## Equilibrium exchange between the two uppermost layers

### Premises and conventions

Consider a (001) surface of an Al–Ga arsenide during growth. The cations occupy group-III layers with equal numbers of sites $M$, and each site holds either Ga or Al. The uppermost group-III layer is called the surface layer, and the one below it the subsurface layer. Their Ga fractions are $x_s$ and $x_b$. Four premises define the model.

1. Ga and Al atoms trade places between the surface and the subsurface layer. Deeper layers don't take part.
2. Bringing one Ga atom up to the surface layer and one Al atom down in exchange lowers the energy by $E_s$. This energy doesn't depend on the composition or on the arrangement within a layer. With this sign convention, $E_s>0$ favours Ga at the surface.
3. The two layers reach thermal equilibrium at temperature $T$, and the entropy that depends on the exchange is that of placing the atoms on their sites.
4. No cation enters or leaves the pair of layers during the exchange.

Premise 4 fixes the total

$$c = x_s + x_b ,\qquad 0<c<2 . \tag{1}$$

Here $c$ is the Ga content of both layers together, measured in monolayers. The mean Ga fraction of the pair is $c/2$. Since both fractions lie between 0 and 1, the surface fraction is confined to the interval

$$\max(0,\,c-1)\le x_s\le \min(1,\,c). \tag{2}$$

### From counting to the exchange law

Let the surface layer contain $N_s=Mx_s$ Ga atoms and the subsurface layer $N_b=Mx_b$. By premise 2 the energy is $E_0-E_sN_s$, where $E_0$ is constant at fixed $c$. The number of arrangements is

$$\Omega=\binom{M}{N_s}\binom{M}{N_b}.$$

Stirling's formula, $\ln M!=M\ln M-M+O(\ln M)$, gives for each factor

$$\ln\binom{M}{Mx}=-M\left[x\ln x+(1-x)\ln(1-x)\right]+O(\ln M).$$

The correction divided by $M$ vanishes for $M\to\infty$. Write $x$ for $x_s$ and replace $x_b$ by $c-x$. Apart from a constant, the free energy per surface site, in units of $k_BT$, is then

$$
\begin{aligned}
g(x)={}&-\frac{E_s}{k_BT}\,x+x\ln x+(1-x)\ln(1-x)\\
&+(c-x)\ln(c-x)+(1-c+x)\ln(1-c+x).
\end{aligned}
\tag{3}
$$

In the first derivative the constants from differentiating the logarithms cancel in pairs:

$$g'(x)=-\frac{E_s}{k_BT}+\ln\frac{x\,(1-c+x)}{(1-x)(c-x)} . \tag{4}$$

The second derivative is

$$g''(x)=\frac{1}{x(1-x)}+\frac{1}{(c-x)(1-c+x)}>0 . \tag{5}$$

At the lower end of interval (2) the numerator in the logarithm goes to zero, so $g'\to-\infty$. At the upper end the denominator goes to zero, so $g'\to+\infty$. Because $g'$ rises strictly in between, it has one zero, and this zero is the minimum of $g$. The probability of a composition is proportional to $e^{-Mg}$ up to factors that grow at most as a power of $M$, so for $M\to\infty$ it concentrates at this minimum.

Setting $g'=0$ and returning to $x_b=c-x_s$ gives the exchange law

$$\frac{x_s\,(1-x_b)}{x_b\,(1-x_s)}=K,\qquad K=\exp\!\left(\frac{E_s}{k_BT}\right). \tag{6}$$

This is the law of mass action for the reaction

$$\text{Ga(subsurface)}+\text{Al(surface)}\rightleftharpoons\text{Ga(surface)}+\text{Al(subsurface)} .$$

### The quadratic equation and its physical root

Insert $x_b=c-x_s$ into (6) and clear the denominators:

$$p(x_s)\equiv K(c-x_s)(1-x_s)-x_s(1-c+x_s)=0 .$$

The first product is $K\left[c-(1+c)x_s+x_s^2\right]$, and the second is $(1-c)x_s+x_s^2$. Collecting powers gives

$$(K-1)\,x_s^2-\left[K(1+c)+1-c\right]x_s+Kc=0 . \tag{7}$$

For $K\neq1$ this equation has two roots. The signs of $p$ at the ends of interval (2) select the physical one.

| Range of $c$ | $p$ at the lower end | $p$ at the upper end |
|---|---|---|
| $0<c\le1$ | $p(0)=Kc>0$ | $p(c)=-c<0$ |
| $1<c<2$ | $p(c-1)=K(2-c)>0$ | $p(1)=-(2-c)<0$ |

A quadratic with opposite signs at the two ends of an interval has one root inside it. For $K>1$ the leading coefficient is positive, so $p$ becomes positive again above the interval. The second root lies there, and **the smaller root is the physical one**. For $0<K<1$ the leading coefficient is negative, the second root lies below the interval, and the larger root is physical.

To write the root explicitly, define

$$B=K(1+c)+1-c=(K+1)+(K-1)c .$$

The discriminant is $D=B^2-4(K-1)Kc$. Expanding it gives

$$
\begin{aligned}
D&=(K+1)^2+2(K^2-1)c+(K-1)^2c^2-4(K-1)Kc\\
&=(K+1)^2-2(K-1)^2c+(K-1)^2c^2\\
&=(K+1)^2-(K-1)^2\left[1-(1-c)^2\right] .
\end{aligned}
\tag{8}
$$

The last line uses $2c-c^2=1-(1-c)^2$. Since $(K+1)^2>(K-1)^2$ for $K>0$, it shows that $D>(K-1)^2(1-c)^2\ge0$, so both roots are real. The physical root is

$$x_s=\frac{B-\sqrt D}{2(K-1)} .$$

For $K>1$ the minus sign selects the smaller root. For $K<1$ the denominator is negative, and the same sign selects the larger root, as required. Multiply numerator and denominator by $B+\sqrt D$ and use $B^2-D=4(K-1)Kc$. The factor $K-1$ cancels:

$$\boxed{\,x_s=\frac{2Kc}{(K+1)+(K-1)c+\sqrt D}\,} \tag{9}$$

with $D$ from (8).

The denominator is positive in both cases. For $K>1$ each term is positive, and for $K<1$ the relation $D>B^2$ gives $\sqrt D>|B|$. At $K=1$, where (7) becomes linear, (9) gives $x_s=c/2$: without an exchange energy the layers have equal composition.

### Surface enrichment

The difference between the two layers is $\Delta=x_s-x_b=2x_s-c$. Using the root in its first form gives, for $K\ne1$,

$$\Delta(c)=\frac{B-\sqrt D-(K-1)c}{K-1}
=\frac{K+1-\sqrt D}{K-1}. \tag{10}$$

By (8), the total $c$ enters through $(1-c)^2$. The enrichment is therefore the same for $c$ and $2-c$. For $K>1$ it is largest where the square root is smallest, at $c=1$:

$$\Delta(1)=\frac{(\sqrt K-1)^2}{K-1}=\frac{\sqrt K-1}{\sqrt K+1}
=\tanh\!\left(\frac{\ln\sqrt K}{2}\right). \tag{11}$$

Since $x_s=(c+\Delta)/2$, the surface fraction at this total is

$$x_s(c=1)=\frac{\sqrt K}{1+\sqrt K}. \tag{12}$$

The square root can also be read directly from (6). At $c=1$ one has $1-x_b=x_s$ and $x_b=1-x_s$, so the law becomes $[x_s/(1-x_s)]^2=K$.

### The dilute segregation fraction

Let $r=x_s/c$ be the share of the Ga in the pair that resides in the surface layer. From (9),

$$r(c)=\frac{2K}{B+\sqrt D}.$$

For $c\to0$, $B\to K+1$ and $\sqrt D\to K+1$. Hence

$$\boxed{\,R=\lim_{c\to0}\frac{x_s}{c}=\frac{K}{1+K}\,} \tag{13}$$

The distance of $r$ from this limit follows from the exchange law. Put $x_s=rc$ and $x_b=(1-r)c$ into (6), clear the denominators and divide by $c$:

$$r\left[1-(1-r)c\right]=K(1-r)(1-rc).$$

Rearranging gives $K-(K+1)r=(K-1)c\,r(1-r)$, or

$$R-r=\frac{K-1}{K+1}\,c\,r(1-r). \tag{14}$$

For $K>1$ the right-hand side is positive, so $r<R$ at every nonzero total.  To first order in $c$, $r$ on the right of (14) may be replaced by $R$:

$$r=R-\frac{K(K-1)}{(K+1)^3}\,c+O(c^2). \tag{15}$$

The share also varies monotonically. Differentiation gives

$$\frac{d}{dc}\left(B+\sqrt D\right)=(K-1)\left[1-\frac{(K-1)(1-c)}{\sqrt D}\right].$$

By (8), $\sqrt D>|(K-1)(1-c)|$, so the bracket is positive. For $K>1$ the denominator of $r$ grows with $c$, and $r$ falls. A surface already rich in Ga thus retains a smaller share of the Ga available to it.

### From one exchange to an interface profile

Now let pure AlAs be deposited on GaAs, one complete monolayer at a time. Two further premises connect the exchange steps: after each deposition the two uppermost group-III layers reach the equilibrium derived above, and when the next monolayer covers them, the lower of these two layers is frozen.

Number the last GaAs layer 0 and the AlAs layers $1,2,\dots$ in order of deposition. Let $s_n$ be the Ga fraction of the surface layer after $n$ depositions and exchanges, with $s_0=1$. The new monolayer brings no Ga. The total available to step $n$ is therefore

$$c_n=s_{n-1},\qquad s_n=x_s(c_n), \tag{16}$$

with $x_s(c)$ from (9). The Ga left behind in layer $n-1$ is

$$y_{n-1}=s_{n-1}-s_n . \tag{17}$$

Summing (17) from the first to the $N$th step, all intermediate terms cancel:

$$\sum_{j=0}^{N-1}y_j+s_N=1 .$$

The Ga of the original layer 0 is thus redistributed without loss.

For $K>1$, (14) gives $s_n<Rs_{n-1}$, and hence $s_n<R^n$ for $n\ge1$. The surface Ga fraction tends to zero, and the ratio $s_n/s_{n-1}$ tends to $R$. More precisely, (14) gives

$$\frac{s_n}{R\,s_{n-1}}=1-\varepsilon_n s_{n-1},\qquad
\varepsilon_n=\frac{K-1}{K+1}\,\frac{r_n(1-r_n)}{R},\qquad r_n=\frac{s_n}{s_{n-1}} .$$

Because $r_n<R$, one has $0<\varepsilon_n<1$. The sum of $\varepsilon_ns_{n-1}$ is bounded by the geometric series $\sum R^{n-1}$, and each factor $1-\varepsilon_ns_{n-1}$ is positive. Their infinite product therefore converges to a positive constant $A$, so that $s_n/R^n\to A$. With (17), the frozen profile obeys

$$\frac{y_j}{R^j}\to A(1-R)\qquad (j\to\infty). \tag{18}$$

The tail is exponential. Its decay length, counted in monolayers, is

$$\lambda=-\frac{1}{\ln R}=\frac{1}{\ln(1+1/K)} . \tag{19}$$

### Numerical illustration: AlAs on GaAs

Take a growth temperature of 873 K and an assumed exchange energy $E_s=$ 0.1 eV for Ga at the AlAs surface. The numbers below are results of this model. The thermal energy is $k_BT=$ 75.2 meV, and therefore

$$K=\exp\!\left(\frac{E_s}{k_BT}\right)= 3.78,\qquad R=\frac{K}{1+K}= 0.791.$$

The first AlAs monolayer meets a pure GaAs surface, so $c_1=1$. Equation (12) gives

$$s_1=\frac{\sqrt K}{1+\sqrt K}= 0.660,\qquad y_0=1-s_1= 0.340.$$

The dilute fraction $R$ exceeds this first surface fraction by 0.130, which is the difference required by (14) at $c=1$. Repeated use of (9) and (16) gives the following sequence.

| AlAs monolayers $n$ | Total $c_n$ | Surface fraction $s_n$ | Fraction left in layer $n-1$ | Share $s_n/c_n$ |
|---|---|---|---|---|
| 1 | 1 | 0.660 | 0.340 | 0.660 |
| 2 | 0.660 | 0.470 | 0.190 | 0.712 |
| 3 | 0.470 | 0.347 | 0.123 | 0.738 |
| 4 | 0.347 | 0.261 | 0.0856 | 0.753 |
| 5 | 0.261 | 0.199 | 0.0619 | 0.763 |
| 6 | 0.199 | 0.154 | 0.0458 | 0.770 |

The share in the last column rises towards $R$ as the surface loses Ga. After six monolayers, the layers 0 to 5 together hold 0.846 monolayers of the Ga that originally filled layer 0, and 0.154 monolayers remain in the surface layer. The decay length of the tail is $\lambda=$ 4.26 monolayers.

The surface Ga fraction $x_s$ from (9) is plotted against the total $c$ for $T=$ 873 K and $E_s=$ 0.1 eV, together with the dilute limit $Rc$ and the value $c/2$ for layers of equal composition. The exchange law follows the dilute line at small $c$ and falls increasingly below it as $c$ grows, but stays above $c/2$.

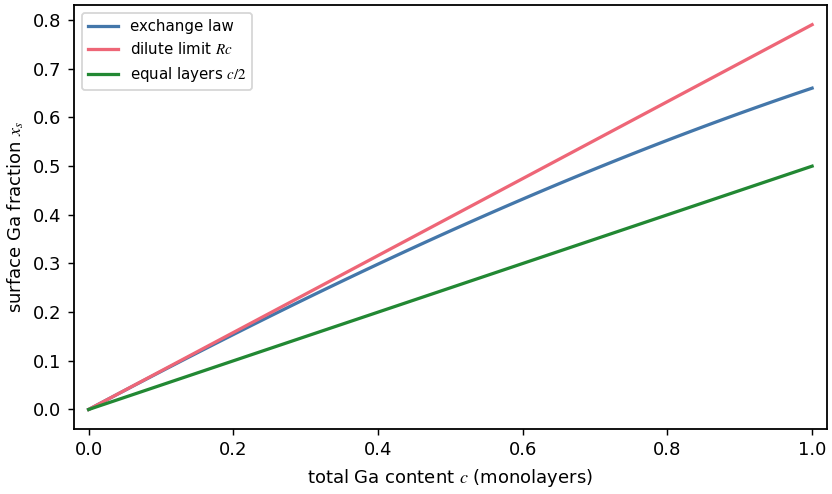

